Dear colleague,

Whether a scale-invariant critical point is also conformal is decided by one vector operator, the virial current. I derive the criterion twice, from conserved currents and from the response to a metric, and then apply it to a model of the dipolar fixed point of EuS.

## Premises and claim

Space is flat and Euclidean, of dimension $d\ge2$, and repeated indices are summed. The theory is local and invariant under translations and rotations, with a symmetric conserved stress tensor $T_{\mu\nu}$ of trace $\Theta$. Operator equations hold at separated points, and local operators contain no explicit $x$. An *improvement* adds to $T_{\mu\nu}$ a symmetric, identically conserved term that leaves the total momentum unchanged.

At the fixed point I assume a *discrete spectrum*: each local operator is a finite sum of operators of definite scaling dimension. Since a derivative raises the dimension by one, each such component of $T_{\mu\nu}$ is conserved separately. A component of dimension $\Delta$ has a charge of dimension $\Delta-d+1$, whereas momentum has dimension 1. The component with $\Delta=d$ therefore carries all the momentum, and I keep it as $T_{\mu\nu}$.

The claim has three parts. First, scale invariance gives a local *virial current* $V_\mu$ with

$$\Theta=\partial_\mu V_\mu,\qquad \Delta_V=d-1. \tag{1}$$

Second, the theory is conformal, with a traceless improved stress tensor, if and only if

$$V_\mu=\partial_\nu L_{\mu\nu}+J_\mu,\qquad \partial_\mu J_\mu=0, \tag{2}$$

with $L_{\mu\nu}$ local and symmetric. In $d=2$, where I take "conformal" to include all local holomorphic maps, $L_{\mu\nu}$ must be $\delta_{\mu\nu}L$. Third, in $d=2$ unitarity, meaning reflection positivity, forces $\Theta=0$.

## Route 1: conserved currents

An infinitesimal conformal map $x\to x+\epsilon$ obeys $\partial_\mu\epsilon_\nu+\partial_\nu\epsilon_\mu=2\sigma\delta_{\mu\nu}$. A dilatation has $\epsilon_\mu=x_\mu$ and $\sigma=1$. A special conformal map with constant vector $b$ has $\epsilon_\mu=2(b\cdot x)x_\mu-b_\mu x^2$ and $\sigma=2b\cdot x$. I take the current of such a map to be a transport term plus local terms in the scale factor and its gradient:

$$j_\mu=\epsilon_\nu T_{\mu\nu}-\sigma V_\mu+(\partial_\nu\sigma)L_{\mu\nu}. \tag{3}$$

Symmetry and conservation of $T_{\mu\nu}$ give $\partial_\mu(\epsilon_\nu T_{\mu\nu})=\sigma\Theta$, so

$$\partial_\mu j_\mu=\sigma(\Theta-\partial_\mu V_\mu)+(\partial_\nu\sigma)(\partial_\mu L_{\mu\nu}-V_\nu)+L_{\mu\nu}\,\partial_\mu\partial_\nu\sigma. \tag{4}$$

**Dilatations.** With $\sigma=1$, conservation requires $\Theta=\partial_\mu V_\mu$. Since $\Theta$ has dimension $d$, components of $V_\mu$ of dimension other than $d-1$ have zero divergence and can be dropped. This proves (1), and leaves $V_\mu$ free up to a conserved current.

**Special conformal maps.** With $\sigma$ linear, the last term of (4) vanishes and the second requires $V_\nu=\partial_\mu L_{\mu\nu}$ for one of the allowed choices of $V_\nu$. The antisymmetric part of $L_{\mu\nu}$ contributes a conserved current, which I absorb in $J_\mu$. This is (2).

In $d=2$, $\sigma$ can be any harmonic function, so at a given point $\partial_\mu\partial_\nu\sigma$ is an arbitrary symmetric traceless matrix. The last term of (4) then removes the symmetric traceless part of $L_{\mu\nu}$, leaving $\delta_{\mu\nu}L$.

**The converse.** Given (2), $\Theta=\partial_\mu\partial_\nu L_{\mu\nu}$. For symmetric $L$ define

$$E_{\mu\nu}[L]=\partial_\mu\partial_\rho L_{\rho\nu}+\partial_\nu\partial_\rho L_{\rho\mu}-\partial^2L_{\mu\nu}-\delta_{\mu\nu}\partial_\rho\partial_\lambda L_{\rho\lambda},$$

and for $d\ge3$ put

$$T'_{\mu\nu}=T_{\mu\nu}+\frac{E_{\mu\nu}[L]}{d-2}+\frac{(\delta_{\mu\nu}\partial^2-\partial_\mu\partial_\nu)L_{\rho\rho}}{(d-1)(d-2)}. \tag{5}$$

Each added term has the form $\partial_\rho B_{\rho\mu\nu}$ with $B$ antisymmetric in $\rho,\mu$, so it is conserved and adds no momentum. Because $E_{\mu\mu}=-(d-2)\partial_\rho\partial_\lambda L_{\rho\lambda}-\partial^2L_{\rho\rho}$, the added trace is $-\partial_\rho\partial_\lambda L_{\rho\lambda}$, which cancels $\Theta$. In $d=2$ the same is achieved by

$$T'_{\mu\nu}=T_{\mu\nu}+(\partial_\mu\partial_\nu-\delta_{\mu\nu}\partial^2)L. \tag{6}$$

Then $\epsilon_\nu T'_{\mu\nu}$ is conserved for every conformal map.

**Two dimensions.** Put $z=x_1+ix_2$ and $T_{zz}=(T_{11}-T_{22}-2iT_{12})/4$. Conservation reads $\partial_{\bar z}T_{zz}+\tfrac14\partial_z\Theta=0$. Rotation invariance and dimension 2 fix the correlators at separation $z$ up to constants:

$$\langle T_{zz}T_{zz}\rangle=\frac{c_1}{z^4},\qquad \langle T_{zz}\Theta\rangle=\frac{c_2}{z^3\bar z},\qquad \langle\Theta\Theta\rangle=\frac{c_3}{z^2\bar z^2}.$$

Correlating the conservation law with $T_{zz}(0)$ and then with $\Theta(0)$ gives

$$-\frac{3c_2}{4z^4\bar z}=0,\qquad -\frac{c_2+c_3/2}{z^3\bar z^2}=0.$$

Hence $c_2=c_3=0$. Reflection positivity makes $\langle\Theta\Theta\rangle$ the squared norm of the state that $\Theta$ creates from the vacuum, so that state vanishes. By the Reeh–Schlieder theorem, a local operator of a unitary theory that annihilates the vacuum is zero. Thus $\Theta=0$.

## Route 2: response to a metric

Now couple the action $S$, the free-energy functional divided by the thermal energy, covariantly to a metric $g_{\mu\nu}=\delta_{\mu\nu}+h_{\mu\nu}$. Define the stress tensor by

$$\delta S=-\tfrac12\int d^dx\,T_{\mu\nu}h_{\mu\nu}.$$

A local change of length scale, $h_{\mu\nu}=2\sigma(x)\delta_{\mu\nu}$, gives $\delta S=-\int\sigma\Theta$.

**Constant rescaling.** By covariance, a dilatation is equivalent to a constant $\sigma$. Scale invariance therefore says that $\int\Theta$ vanishes, apart from equation-of-motion terms that rescale the fields. I assume that a local density with vanishing integral is the divergence of a local operator. Then $\Theta=\partial_\mu V_\mu$, and for varying $\sigma$

$$\delta S=\int d^dx\,V_\mu\,\partial_\mu\sigma.$$

The source $\sigma$ of the dimension-$d$ operator $\Theta$ is dimensionless. The source $\partial_\mu\sigma$ of $V_\mu$ thus has dimension 1, so $\Delta_V=d-1$, which is (1).

**Local rescaling.** The flat theory fixes the curved action up to terms containing the curvature. Terms of second or higher order in curvature leave the flat stress tensor unchanged, so the improvements come from the linear ones. For the trace I need metrics $e^{2\sigma}\delta_{\mu\nu}$, whose Riemann tensor is determined by the Ricci tensor. After integration by parts, the general term affecting the trace is therefore

$$S'=\int d^dx\,\sqrt g\,R_{\mu\nu}A^{\mu\nu},$$

with $A$ local and symmetric. With the sign that gives a sphere positive curvature, the linearised Ricci tensor is

$$R_{\mu\nu}=\tfrac12\left(\partial_\rho\partial_\mu h_{\rho\nu}+\partial_\rho\partial_\nu h_{\rho\mu}-\partial^2h_{\mu\nu}-\partial_\mu\partial_\nu h_{\rho\rho}\right).$$

For $h_{\mu\nu}=2\sigma\delta_{\mu\nu}$ this is $-(d-2)\partial_\mu\partial_\nu\sigma-\delta_{\mu\nu}\partial^2\sigma$. Two integrations by parts give the new trace,

$$\Theta'=\Theta-\partial_\mu\partial_\nu L_{\mu\nu},\qquad L_{\mu\nu}=-(d-2)A_{\mu\nu}-\delta_{\mu\nu}A_{\rho\rho}. \tag{7}$$

So $\Theta'$ vanishes if and only if $V_\mu-\partial_\nu L_{\mu\nu}$ is conserved for an $L$ of this form. The map $A\mapsto L$ multiplies the traceless part by $-(d-2)$ and the pure-trace part by $-2(d-1)$. For $d\ge3$ it is invertible:

$$A_{\mu\nu}=-\frac1{d-2}\left(L_{\mu\nu}-\frac{\delta_{\mu\nu}L_{\rho\rho}}{2(d-1)}\right).$$

For $d=2$ its image consists of the tensors $\delta_{\mu\nu}L$, reached with $A_{\mu\nu}=-\tfrac12\delta_{\mu\nu}L$. This is (2), including the two-dimensional restriction. When $\Theta'=0$, the first-order variation of the improved action about flat space, $-\int\sigma\Theta'$, vanishes for every $\sigma$, including those produced by infinitesimal conformal maps, so the flat theory is conformal.

Varying $S'$ with a general $h_{\mu\nu}$ adds $-E_{\mu\nu}[A]$ to the stress tensor. With these values of $A$, that reproduces (5) and (6).

**Two dimensions.** Here a single symmetric tensor is transverse to a wave vector $q$, namely $P_{\mu\nu}=q^2\delta_{\mu\nu}-q_\mu q_\nu$, and the linearised scalar curvature is $P_{\mu\nu}h_{\mu\nu}$. Scale invariance gives $\langle T_{\mu\nu}\rangle=0$, so covariance makes the second-order free energy a quadratic form in this curvature. Its kernel is

$$\langle T_{\mu\nu}T_{\rho\lambda}\rangle(q)=w(|q|)\,P_{\mu\nu}P_{\rho\lambda},$$

up to polynomials in $q$, which are contact terms in real space.

Since $T_{\mu\nu}$ has dimension 2, the kernel is homogeneous of degree 2 up to polynomials. Hence $(|q|w'+2w)P_{\mu\nu}P_{\rho\lambda}$ is a polynomial. One complex component of $PP$ is proportional to $(q_1+iq_2)^4$, and a polynomial with that angular dependence is $(q_1+iq_2)^4$ times a polynomial in $q^2$. So $|q|w'+2w$ is a polynomial in $q^2$, and integration gives

$$w=\frac{c_0}{q^2}+\text{polynomial},$$

with $c_0$ constant. Taking both traces, $\langle\Theta\Theta\rangle(q)=q^4w$ is itself a polynomial. The correlator vanishes at separated points, and reflection positivity with the Reeh–Schlieder theorem again gives $\Theta=0$.

## What each route assumes

**Both** assume locality, a symmetric stress tensor and the discrete spectrum, which supplies a $T_{\mu\nu}$ of dimension $d$. Reflection positivity enters at one place, the step from $\langle\Theta\Theta\rangle=0$ to $\Theta=0$. Statements (1) and (2) hold without it.

**Route 1** assumes that the symmetries have local currents of the form (3). It stays in flat space, and its two-dimensional argument uses correlators at separated points. It shows that (2) is necessary for conserved conformal currents.

**Route 2** assumes no form for the currents. It needs a covariant coupling to a metric, local operators as coefficients of the curvature, and the premise that a density with vanishing integral is a divergence. Its two-dimensional argument also needs a covariant free energy whose kernel has a Fourier transform. It shows that (2) is necessary for removing the trace by curvature couplings.

## Your magnet

For EuS I take two compiled values: the rock-salt lattice constant $a$ = 5.97 Å (room temperature; Sci. Rep.) and the Curie temperature $T_C$ = 16.6 K (arXiv:1003.2039). My model places $n=4/a^3$ moments per unit volume, each with an assumed effective moment $m$ of 8 Bohr magnetons. Its isotropic exchange varies as $1-\ell^2q^2$, with an assumed length $\ell$ = 2 Å.

In SI units the Curie constant is $C=\mu_0nm^2/3k_B$ = 3.14 K. At $T_C$ the mean-field inverse susceptibility is the sum of an exchange term and the dipolar term:

$$\chi^{-1}_{\mu\nu}=\frac{T_C\ell^2q^2}{C}\,\delta_{\mu\nu}+\frac{q_\mu q_\nu}{q^2}.$$

The responses along and across $q$ therefore have the ratio

$$\frac{\chi_L}{\chi_T}=\frac{q^2}{q^2+q_d^2},\qquad q_d=\frac1\ell\sqrt{\frac{C}{T_C}}.$$

The model gives $q_d$ = 0.217 Å⁻¹, and at $q$ = 0.02 Å⁻¹ the ratio is 0.00839. It tends to zero with $q$, so the long-wavelength magnetisation $\phi_\mu$ is a divergence-free vector field.

The ratio $\chi_L/\chi_T$ at $T_C$ is plotted against $q$ on logarithmic axes, for the assumed $\ell$ = 2 Å and moment of 8 Bohr magnetons. Above $q_d$ it rises towards 1, the value for isotropic exchange alone. Well below $q_d$ the dipolar term suppresses the longitudinal response, and the ratio follows $q^2/q_d^2$.

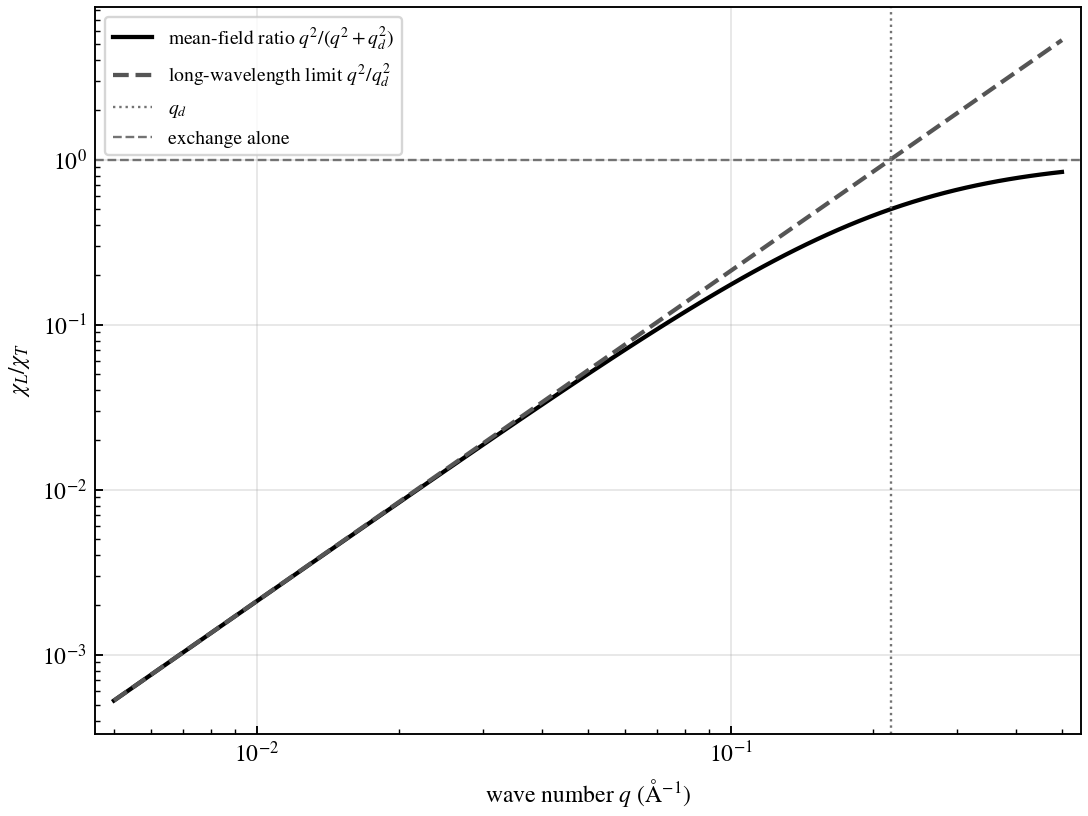

**The Gaussian point.** A multiplier $U$, integrated along the imaginary axis, imposes this constraint locally. With $f_{\mu\nu}=\partial_\mu\phi_\nu-\partial_\nu\phi_\mu$ and $\phi$ suitably normalised,

$$\mathcal L=\tfrac14f_{\mu\nu}f_{\mu\nu}+\phi_\mu\partial_\mu U,\qquad T_{\mu\nu}=f_{\mu\rho}f_{\nu\rho}+\phi_\mu\partial_\nu U+\phi_\nu\partial_\mu U-\delta_{\mu\nu}\mathcal L.$$

In $d=3$ the trace is $\Theta=\tfrac14f_{\mu\nu}f_{\mu\nu}-\phi_\mu\partial_\mu U$. The field equations $\partial_\mu f_{\mu\nu}=\partial_\nu U$ and $\partial_\mu\phi_\mu=0$ give $f_{\mu\nu}f_{\mu\nu}=2\partial_\mu(f_{\mu\nu}\phi_\nu)-2\phi_\mu\partial_\mu U$, and hence

$$V_\mu=-\tfrac32U\phi_\mu+\partial_\nu\left(\tfrac14\delta_{\mu\nu}\phi^2-\tfrac12\phi_\mu\phi_\nu\right). \tag{8}$$

The dimensions of $\phi$ and $U$ are $1/2$ and $3/2$, so $\Delta_V=2$, as (1) demands.

**The interacting point.** Add a term proportional to $(\phi^2)^2$. I assume that it drives the model to a fixed point that obeys the premises of Route 1 and is invariant under the spatial inversion $x\to-x$, with $\chi_T\propto q^{-2+\eta}$ and $0\le\eta<1$. I also assume that $\phi$, of dimension $\Delta=(1+\eta)/2$, is the lowest operator odd under reversal of the magnetisation. Invariance under dilatations, rotations and spatial inversion gives

$$G_{\mu\nu}=\langle\phi_\mu(x)\phi_\nu(0)\rangle\propto\frac{\delta_{\mu\nu}-\kappa\,x_\mu x_\nu/x^2}{|x|^{2\Delta}}.$$

Zero divergence requires $2\Delta+\kappa(2-2\Delta)=0$. The correlations of the components along and across $x$ then have the ratio

$$\frac{G_\parallel}{G_\perp}=1-\kappa=\frac{2}{1-\eta}, \tag{9}$$

which is 2.06 for an assumed $\eta$ = 0.03.

Suppose this fixed point were conformal. Special conformal generators lower dimensions by one, so they would annihilate the lowest odd operator at the origin. The field would then transform as a primary:

$$\delta\phi_\mu=\epsilon\cdot\partial\phi_\mu+\Delta\sigma\phi_\mu+\tfrac12(\partial_\mu\epsilon_\nu-\partial_\nu\epsilon_\mu)\phi_\nu.$$

For a special conformal map this gives

$$\delta G_{\mu\nu}\propto(2-\kappa)\,\frac{b_\mu x_\nu-b_\nu x_\mu}{|x|^{2\Delta}}.$$

Invariance needs $\kappa=2$, that is $G_\parallel/G_\perp=-1$, whereas (9) is positive. The model's dipolar fixed point is therefore scale invariant without being conformal. Its virial current has dimension 2, is not conserved, and cannot be written as (2). At $\eta=0$ the same argument shows that no improvement removes the term $U\phi_\mu$ in (8).

A reflection in the plane normal to $x$ gives the parallel and perpendicular components opposite parities, so reflection positivity would require $G_\parallel/G_\perp\le0$. Besides being three-dimensional, the model thus lacks the unitarity used in the third part of the claim.

If you find $\chi_L/\chi_T\to0$ as $q\to0$ at $T_C$, together with $\chi_T\propto q^{-2+\eta}$ and $0\le\eta<1$, then under these premises your critical point has a virial current that no improvement can remove.